Temir and Adaeze want the thickness $d$ of a transparent film from the phase change it causes in ellipsometry. Near the substrate's Brewster angle, the film adds a p-amplitude $|a|d$ at a right angle to the bare surface's amplitude $r_{p0}$, so the phase changes by $\arctan(|a|d/r_{p0})$, or simply $|a|d/r_{p0}$ if that ratio is small. They compared both formulas with the exact solution for a model at 2 eV: film permittivity 2.25 on a lossless substrate of permittivity 16. Each curve marks where the deviation reaches 5% of the formula's own value.

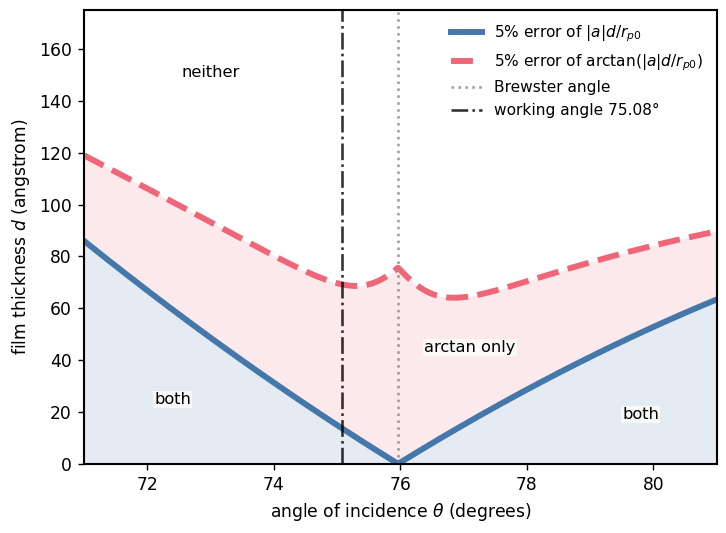

**Temir:** The blue V closes at the Brewster angle. So the film stops being optically thin there, and we need the full solution for anything but the thinnest layers.

**Adaeze:** I think the film stays thin, and only the small-angle step fails.

**Temir:** How would you tell those apart?

**Adaeze:** Go up the dash-dotted line at 75.08° to 30 Å. Which region are you in?

**Temir:** Pink, at more than twice the height of the blue crossing.

**Adaeze:** There $|r_{p0}|=0.0297$ and $|a|\approx9.4\times10^{-4}$ per Å, so the ratio is 0.95. The linear formula gives 54°, the arctangent 43.5°. Both use the same $|a|d$, strictly proportional to thickness. If that proportionality had broken down, the arctangent would have no reason to succeed. Yet the dashed curve is still far above you.

**Temir:** Then the V should follow from the arctangent alone.

**Adaeze:** It does, near its tip. $\arctan x$ falls 5% below $x$ at $x\approx0.4$. Moving away from the Brewster angle, $|r_{p0}|$ grows by about 0.035 per degree, so the limit is

$$d\approx\frac{0.4\times0.035}{9.4\times10^{-4}}\approx15\ \text{Å per degree}.$$

Check it one degree either side of the tip.

**Temir:** It fits. So the linear formula is good for 15 Å times the distance from the Brewster angle in degrees, at least for the first degree or two. And at the dotted line itself, I use the arctangent?

**Adaeze:** For predicting the phase, yes. For finding the thickness, no: $r_{p0}=0$ there, and the arctangent gives 90° for every $d$. A formula can be accurate exactly where it can't be inverted.

**Temir:** And if I want one formula for the whole scan, 71° to 81°?

**Adaeze:** Find the lower of the two dips in the dashed curve. That sets your ceiling, and a 60 Å film passes beneath it. But keep this map for lossless substrates. With absorption, the p-reflection never quite vanishes, and both boundaries have to be recalculated.